**Statement.** A dopant tail $C(x)=C_0e^{-x/L}$ in an epitaxial layer is interrupted. A cap of thickness $w$ is grown, growth stops for a purge of duration $t_p$, and growth then resumes under the same conditions. The dose left in the layer is

$$Q=C_0L\left[1-e^{-w/L}\left(1-e^{-t_p/\tau}\right)\right].$$

Here $x$ is the distance from the substrate interface into the layer, $C_0$ is the concentration on the layer side of that interface, and $\tau$ is the escape time of the dopant reservoir above the wafer. The comments below take up the terms of this statement in turn.

---

**"Reservoir": what is being counted.** Let $N(t)$ be the number of dopant atoms per unit wafer area that have left the substrate and are held in the gas near the wafer or adsorbed on its surface. The premises are:

1. The reservoir is described by the single number $N$. It loses atoms to the exhaust at the rate $N/\tau$.
2. At growth rate $v$ the layer takes up dopant at the concentration $C=kN$, with $k$ constant. Since $C$ is a number per volume and $N$ a number per area, $k$ is an inverse length.
3. The source is sealed from the start of cap growth: no further atoms pass from the substrate into the reservoir, either in growth or in the purge. The cap itself releases none.
4. Growth starts and stops abruptly. The values of $v$ and $k$ are the same in both growth steps, and $\tau$ is the same in growth and purge.

---

**"Tail": where the exponential comes from.** In a time $dt$ the layer thickens by $v\,dt$ and takes up $C\,v\,dt=kvN\,dt$ atoms per area. Growth therefore adds a second loss to the escape:

$$\frac{dN}{dt}=-\left(\frac1\tau+kv\right)N .$$

With $N(0)=N_0$ the solution is $N=N_0e^{-(1/\tau+kv)t}$. The layer formed at time $t$ lies at $x=vt$, so

$$C(x)=kN_0\exp\left[-\left(\frac{1}{v\tau}+k\right)x\right].$$

Comparison with $C_0e^{-x/L}$ gives

$$C_0=kN_0,\qquad \frac1L=\frac1{v\tau}+k .$$

---

**"$L$" and "$\tau$": two related quantities.** The decay length is not $v\tau$. Because $k>0$, the second relation requires $L<v\tau$: in growth the reservoir is emptied by escape and by incorporation together, in the purge by escape alone. Hence the time $L/v$, read from the slope of the tail, is shorter than the $\tau$ that belongs in the purge factor.

Multiplying the relation by $L$ gives

$$kL=1-\frac{L}{v\tau}.$$

This number has a direct meaning. Uninterrupted growth puts the dose $C_0L=kLN_0$ into the layer, so $kL$ is the fraction of the reservoir that ends in the solid. The remaining fraction $L/(v\tau)$ escapes.

---

**"Growing a cap": the part already fixed.** The cap is complete at $t=w/v$. Its dose is

$$Q_1=\int_0^w C_0e^{-x/L}\,dx=C_0L\left(1-e^{-w/L}\right),$$

and the reservoir has fallen to

$$N_w=N_0e^{-w/L}.$$

The purge acts on $N_w$ alone. By premise 3 no atom leaves the cap, so $Q_1$ remains whatever the length of the purge.

---

**"Purging without growth": which loss remains.** With $v=0$ the uptake $kvN$ vanishes, and the balance becomes $dN/dt=-N/\tau$. At the end of the purge

$$N_w'=N_we^{-t_p/\tau}=N_0e^{-w/L}e^{-t_p/\tau}.$$

No thickness is added in this time. The purge therefore appears in the profile as a step at $x=w$, where the concentration drops by the factor $e^{-t_p/\tau}$.

---

**"Resuming under the same conditions": why $L$ returns.** The restored $v$, $k$ and $\tau$ give the same loss rate as in the cap step, hence the same $L$. The new starting value is $N_w'$, so for $x>w$

$$C(x)=kN_w'e^{-(x-w)/L}=C_0e^{-t_p/\tau}e^{-x/L}.$$

The second equality uses $kN_0=C_0$ and $e^{-w/L}e^{-(x-w)/L}=e^{-x/L}$. The resumed tail is the old tail multiplied by one constant.

---

**"The dose left": adding the two parts.** For a layer treated as unbounded, the second growth step contributes

$$Q_2=\int_w^\infty C_0e^{-t_p/\tau}e^{-x/L}\,dx=C_0Le^{-w/L}e^{-t_p/\tau}.$$

The sum is

$$Q=Q_1+Q_2=C_0L\left[1-e^{-w/L}+e^{-w/L}e^{-t_p/\tau}\right],$$

and taking $e^{-w/L}$ out of the last two terms gives the stated result.

If growth ends at a total thickness $H>w$, the upper limit is $H$. The part of the tail beyond $H$ is then missing:

$$Q_H=Q-C_0Le^{-H/L}e^{-t_p/\tau}.$$

---

**"Dose reduction": atoms vented and atoms saved.** The purge vents $N_w-N_w'=N_0e^{-w/L}(1-e^{-t_p/\tau})$ atoms per area. The dose falls by

$$C_0L-Q=C_0Le^{-w/L}\left(1-e^{-t_p/\tau}\right)=kL\,(N_w-N_w').$$

The two numbers differ by the factor $kL$. Of the atoms vented, the fraction $1-kL$ would have escaped during continued growth anyway, so their removal spares the layer nothing.

---

**"Cap": why the purge does not come first.** Before growth the substrate is bare. Let it feed the reservoir at a constant rate $s$ per area. Then

$$\frac{dN}{dt}=s-\frac N\tau,$$

with the steady value $N=s\tau$. If growth starts from this state, $N_0=s\tau$, and a longer wait beforehand leaves $N_0$ unchanged: the supply balances the escape. The cap sets $s=0$, and this turns the steady state into a decay.

The derivative

$$\frac{\partial Q}{\partial w}=C_0e^{-w/L}\left(1-e^{-t_p/\tau}\right)>0$$

shows that a thinner cap leaves a smaller dose, as long as premise 3 holds. The formula thus sets no least thickness. That limit has to come from the condition that the cap seals.

---

**"Seals": what a leak in the purge does.** Suppose a constant supply $s_p$ enters the reservoir during the purge and stops when growth resumes. The purge then ends with

$$N_w'=s_p\tau+(N_w-s_p\tau)e^{-t_p/\tau}.$$

The second growth step incorporates the fraction $kL$ of this reservoir, so the dose becomes

$$Q_{\text{leak}}=Q+kL\,s_p\tau\left(1-e^{-t_p/\tau}\right).$$

Comparison with the dose reduction above shows that the purge lowers the dose if $s_p\tau<N_w$. For $s_p\tau>N_w$ it raises the dose, because the reservoir fills during the pause.

---

**"Seals", again: an exponential tail does not prove it.** Let a source $s(t)$ remain open while the cap grows, and let the tail still be exponential, $N=N_0e^{-vt/L}$. Inserting this in $dN/dt=s-(1/\tau+kv)N$ gives

$$s(t)=N_0\left(\frac1\tau+kv-\frac vL\right)e^{-vt/L}.$$

A decaying source of this form produces an exponential tail with $L$ longer than the sealed length $L_s=(1/(v\tau)+k)^{-1}$. If the source closes at $x=w$, the resumed tail decays with $L_s$, and the dose is

$$Q=C_0\left[L\left(1-e^{-w/L}\right)+L_se^{-w/L}e^{-t_p/\tau}\right].$$

This returns to the stated result for $L_s=L$, which means $s=0$ throughout cap growth. Premise 3 therefore places the seal at the start of the cap and not at its end.

---

**"Dose" and solid-state diffusion.** $Q$ counts the atoms that enter the layer from the reservoir. Their entry rate $kvN$ is set by premise 2, whatever they do afterwards in the solid. Diffusion that carries no atoms out through the free surface can round the step at $x=w$ and move some of these atoms into the substrate, but it leaves their total number unchanged. Boron that diffuses directly from the substrate into the layer is a separate contribution and is not part of $Q$.

---

**Numerical illustration.** A model silicon layer is grown on a boron-doped substrate. The cap is 500 nm thick and the purge lasts 120 s at 1100 °C. Four parameters are assumed for this temperature: $C_0$ = 10¹⁷ cm⁻³, $L$ = 400 nm, $v$ = 10 nm/s and $\tau$ = 60 s.

The assumed set must satisfy $L<v\tau$. Here $v\tau$ = 600 nm, so the condition is met, and the incorporated fraction of the reservoir is $kL$ = 0.333.

The two exponentials are $e^{-w/L}$ = 0.287 and $e^{-t_p/\tau}$ = 0.135. They give:

| Quantity | Value in cm⁻² |
|---|---|
| Dose without interruption, $C_0L$ | 4.00 × 10¹² |
| Dose in the cap, $Q_1$ | 2.85 × 10¹² |
| Dose after the purge, $Q_2$ | 1.55 × 10¹¹ |
| Total dose, $Q$ | 3.01 × 10¹² |
| Atoms vented in the purge, $N_w-N_w'$ | 2.97 × 10¹² |

At $x=w$ the concentration steps from 2.87 × 10¹⁶ cm⁻³ down to 3.88 × 10¹⁵ cm⁻³. The purge lowers the total dose by 24.8 %. In the limit of an endless purge the reduction would be 28.7 %, since the dose $Q_1$ is already in the cap.

Purge duration $t_p$ is varied in the plot for four cap thicknesses $w$, with $L$ = 400 nm and $\tau$ = 60 s held fixed, and the dose is shown as a fraction of the uninterrupted dose $C_0L$. Each curve falls from 1 and levels off towards $1-e^{-w/L}$, the share already fixed in the cap. A thinner cap therefore leaves a smaller dose for the same purge, provided that it seals.

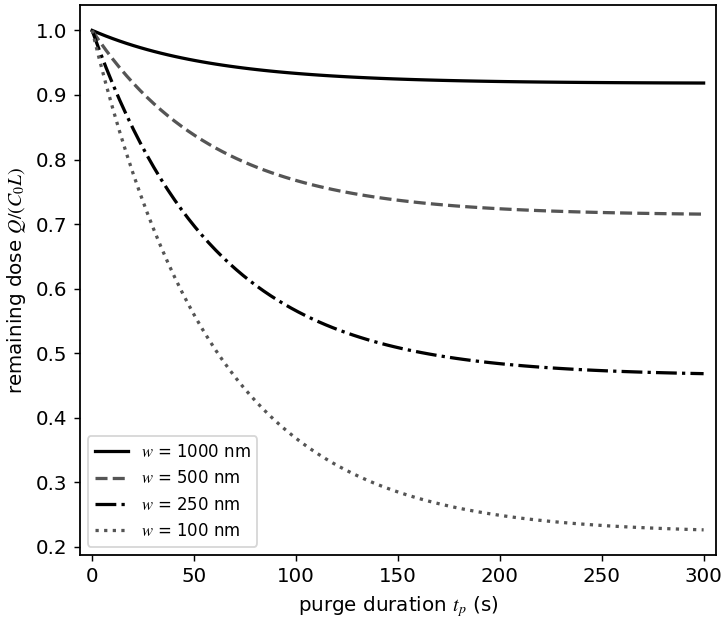

